**Vibrational efficacy from the population of desorbing molecules**

Two nitrogen atoms meet on a ruthenium surface, bind, and leave as N₂. Some molecules leave in the vibrational ground state v = 0, others with one quantum in v = 1. The ratio of the two desorbing fluxes tells how strongly vibration promotes the reverse process, dissociative sticking. This guide derives the relation and then reads an efficacy from a ratio. At each "Predict", cover the lines below and write down your answer first.

**1. Quantities and premises**

- E is the normal energy of a molecule: E = mu²/2, where m is its mass and u its velocity component along the surface normal.
- S_v(E) is the probability that a molecule arriving in state v with normal energy E sticks dissociatively.
- ħω is the energy difference between v = 1 and v = 0.
- Ts is the surface temperature and k is Boltzmann's constant.
- N_v is the number of molecules desorbing in state v per unit area and time, summed over all directions. It is a flux, not a density.

The derivation uses six premises.

(P1) Sticking depends on the velocity through E alone. It does not depend on the rotational state.

(P2) The rotational level energies and degeneracies are the same in v = 0 and v = 1.

(P3) One vibrational quantum moves the sticking curve down in energy by ηħω and changes nothing else:

S₁(E) = S₀(E + ηħω) for E ≥ 0, with η ≥ 0. (1)

The number η is the vibrational efficacy. It states how much normal energy one unit of vibrational energy replaces.

(P4) The ground-state curve has a threshold E₀: S₀(E) = 0 for E < E₀. The shifted threshold E₁ = E₀ − ηħω is positive.

(P5) The adsorbed layer is in thermal equilibrium at Ts, and its desorption rate depends on the state of the layer alone. The curves S_v belong to this same temperature and coverage.

(P6) The gas used in the equilibrium argument is ideal and classical in its translation. Desorbed molecules do not collide before they are counted.

**2. How many molecules arrive?**

Imagine the layer in equilibrium with N₂ gas at the temperature Ts. Let n_v be the number density of gas molecules in state v.

**Predict:** the Maxwell distribution of u contains exp(−mu²/2kTs). Will the arriving flux, written per interval of E, carry an extra factor √E, E, or none?

The flux arriving with normal velocity between u and u + du is density times velocity times probability:

n_v · u · √(m/2πkTs) · exp(−mu²/2kTs) du.

The two parallel velocity components have been integrated out. Each contributes a factor 1, because its Maxwell distribution is normalized.

Since E = mu²/2, we have dE = mu du. The factor u is therefore absorbed in dE, and no power of E remains:

arriving flux in dE = Z_v · exp(−E/kTs) dE/(kTs), with Z_v = n_v √(kTs/2πm). (2)

Integrating (2) over E from 0 to ∞ gives Z_v, so Z_v is the total arriving flux in state v.

The mass is the same in both states. By P2, the rotational sums are the same too. The Boltzmann distribution of the gas then gives

Z₁/Z₀ = n₁/n₀ = exp(−ħω/kTs). (3)

**3. From arrival to desorption**

**Predict:** in equilibrium, which desorbing flux must match the molecules that arrive in state v with normal energy E and stick?

Detailed balance pairs each process with its time reverse. The reverse of "arrive in v with normal energy E and dissociate" is "recombine and leave in v with normal energy E". The two fluxes are equal in equilibrium. Molecules that scatter back without dissociating belong to other pairs and do not enter this balance.

By P1, the fraction S_v(E) of the arriving flux (2) sticks. The desorbing flux in state v and in dE is therefore

D_v(E) dE = Z_v S_v(E) exp(−E/kTs) dE/(kTs). (4)

Now remove the gas while the layer keeps its temperature and coverage. By P5 the layer goes on desorbing at the same state-resolved rates. By P6 the molecules reach the counter in the state in which they left. Equation (4) thus describes desorption into vacuum as well.

Integrating over E gives

N_v = Z_v I_v, with I_v = ∫₀^∞ S_v(E) exp(−E/kTs) dE/(kTs). (5)

I_v is the thermally averaged sticking probability of state v. With (3), the ratio becomes

N₁/N₀ = exp(−ħω/kTs) · I₁/I₀. (6)

The first factor makes vibrationally excited molecules rare in the gas. The second measures how much better they stick.

**4. The shift turns into an exponential**

**Predict:** the curve S₁ is S₀ moved down by ηħω. Does I₁/I₀ depend on the shape of the curve?

Insert (1) into I₁:

I₁ = ∫₀^∞ S₀(E + ηħω) exp(−E/kTs) dE/(kTs).

Substitute E′ = E + ηħω. Then dE′ = dE, the lower limit becomes ηħω, and exp(−E/kTs) = exp(ηħω/kTs) · exp(−E′/kTs). Hence

I₁ = exp(ηħω/kTs) ∫_{ηħω}^∞ S₀(E′) exp(−E′/kTs) dE′/(kTs). (7)

The integral in (7) differs from I₀ by the interval from 0 to ηħω. P4 says that ηħω < E₀, so S₀ is zero throughout this interval. The lower limit can be set back to 0 without changing the integral:

I₁ = exp(ηħω/kTs) · I₀. (8)

The shape of S₀ above its threshold has cancelled. So has its height.

Put (8) into (6):

**N₁/N₀ = exp[−(1 − η)ħω/(kTs)].** (9)

Taking the logarithm and solving for η gives the form used to read a measured ratio:

**η = 1 + (kTs/ħω) ln(N₁/N₀).** (10)

**5. Check the meaning**

**Predict:** what ratio follows for η = 0, for η = 1, and for η > 1?

- For η = 0 both states stick equally well at each E. Equation (9) gives the Boltzmann ratio exp(−ħω/kTs).
- For η = 1 the better sticking of v = 1 cancels its thermal rarity. The two desorbing fluxes are equal.
- For η > 1 the exponent is positive. More molecules leave in v = 1 than in v = 0, although the layer is in thermal equilibrium.

The last case does not contradict equilibrium. In the full equilibrium, the molecules leaving the surface include those that scattered without dissociating. The desorbing molecules are one part of that stream, selected by S_v.

**6. What does the threshold condition do?**

**Predict:** suppose ηħω were larger than E₀, with (1) still valid for E ≥ 0. Would the ratio lie above or below (9)?

Equation (7) was obtained before P4 was used, so it still holds. Its integral now lacks the part of I₀ between E₀ and ηħω:

I₁ = exp(ηħω/kTs) · [I₀ − ∫_{E₀}^{ηħω} S₀(E) exp(−E/kTs) dE/(kTs)].

If S₀ is positive above E₀, the subtracted integral is positive and the ratio lies below (9). The reason is visible in the curve: a molecule cannot arrive with negative normal energy, so the part of the shifted curve below E = 0 has no molecules to act on. Equation (10) would then return too small an efficacy.

**7. Do the molecules in v = 1 leave more slowly?**

Let ⟨E⟩_v be the mean normal energy of all molecules desorbing in state v. From (4),

⟨E⟩_v = ∫₀^∞ E S_v(E) exp(−E/kTs) dE / ∫₀^∞ S_v(E) exp(−E/kTs) dE.

**Predict:** by how much do ⟨E⟩₁ and ⟨E⟩₀ differ?

Use the same substitution E′ = E + ηħω in both integrals for v = 1. The factor exp(ηħω/kTs) appears above and below and cancels. In the numerator, E becomes E′ − ηħω. With P4 the lower limits return to 0, and

⟨E⟩₁ = ⟨E⟩₀ − ηħω. (11)

A molecule in v = 1 carries an extra ħω in vibration and on average ηħω less in normal motion. The sum of the two energies is therefore larger by (1 − η)ħω, which is the energy in the exponent of (9).

**8. Does it matter where the detector stands?**

Equation (9) concerns the flux summed over all directions. Let G_v be the desorbing flux per unit solid angle along the surface normal.

**Predict:** is G₁/G₀ equal to N₁/N₀?

For molecules moving along the normal, the speed is u. The volume element in velocity space is u² du dΩ, where dΩ is the element of solid angle, and the flux supplies one more factor u. The arriving flux per solid angle is thus proportional to n_v u³ exp(−mu²/2kTs) du. Since u² = 2E/m and u du = dE/m,

u³ du = (2E/m²) dE.

An extra factor E has appeared. Detailed balance along this direction gives

G_v ∝ n_v ∫₀^∞ E S_v(E) exp(−E/kTs) dE,

with the same constant of proportionality for both states. By the definition of the mean, this integral equals ⟨E⟩_v · I_v · kTs. Therefore

G₁/G₀ = (N₁/N₀) · ⟨E⟩₁/⟨E⟩₀ = (N₁/N₀) · (1 − ηħω/⟨E⟩₀). (12)

For η > 0 the ratio along the normal is smaller than the ratio summed over directions. A reading taken along the normal must be divided by ⟨E⟩₁/⟨E⟩₀ before it enters (10).

**9. Numerical illustration: a model of N₂ recombining on ruthenium**

Take a surface at Ts = 700 K and a made-up reading N₁/N₀ = 0.4 for the flux summed over all directions. The model has an assumed vibrational quantum ħω = 0.3 eV and an assumed ground-state threshold E₀ = 0.8 eV. For the sticking curve assume a step: S₀ = 0 below E₀ and a constant A above it, with 0 < A ≤ 1. The results belong to this model.

**Predict:** is η closer to 0 or to 1? Compare the reading with the Boltzmann ratio before calculating.

*Thermal energy.* kTs = 0.0603 eV, so ħω/kTs = 4.97.

*Boltzmann ratio.* exp(−ħω/kTs) = 0.00692. The reading is larger, so η must be positive.

*Efficacy.* Equation (10) gives

η = 1 + ln(0.4)/4.97 = 0.816.

This is closer to 1 than to 0.

*Threshold condition.* The shift is ηħω = 0.245 eV. The threshold for v = 1 is E₁ = E₀ − ηħω = 0.555 eV. It is positive, as P4 requires.

*Check by direct integration.* For the step, (5) gives I₀ = A exp(−E₀/kTs) and I₁ = A exp(−E₁/kTs). Equation (6) then yields

N₁/N₀ = exp[−(ħω + E₁ − E₀)/kTs] = 0.400,

which returns the reading.

*Sensitivity.* If the reading were twice as large, (10) would raise η by (kTs/ħω) ln 2 = 0.139.

*Along the normal.* Above a step threshold, the desorbing flux falls as exp(−E/kTs), so its mean normal energy lies kTs above the threshold. This gives ⟨E⟩₀ = E₀ + kTs = 0.860 eV and ⟨E⟩₁ = E₁ + kTs = 0.616 eV. By (12), a flux detector on the surface normal would read

G₁/G₀ = 0.4 × 0.616/0.860 = 0.286.

Putting this number into (10) without the correction would give η = 0.748 instead of 0.816. For the flux summed over all directions, the model's vibrational efficacy is η = 0.816.

How does the ratio of the desorbing fluxes depend on the efficacy, and how does it change when only the flux along the normal is counted? The plot shows N₁/N₀ from (9) and G₁/G₀ from (12) against η for the step model, with Ts = 700 K, ħω = 0.3 eV and E₀ = 0.8 eV held fixed. The two ratios agree at η = 0 and rise steeply, but the one along the normal falls further below the other as η grows; the summed ratio meets the reading at η = 0.816 and reaches 1 at η = 1.

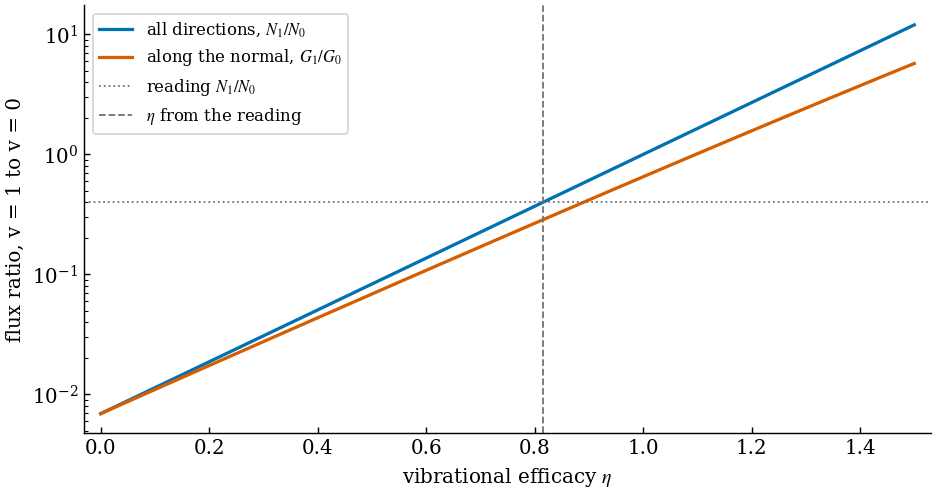

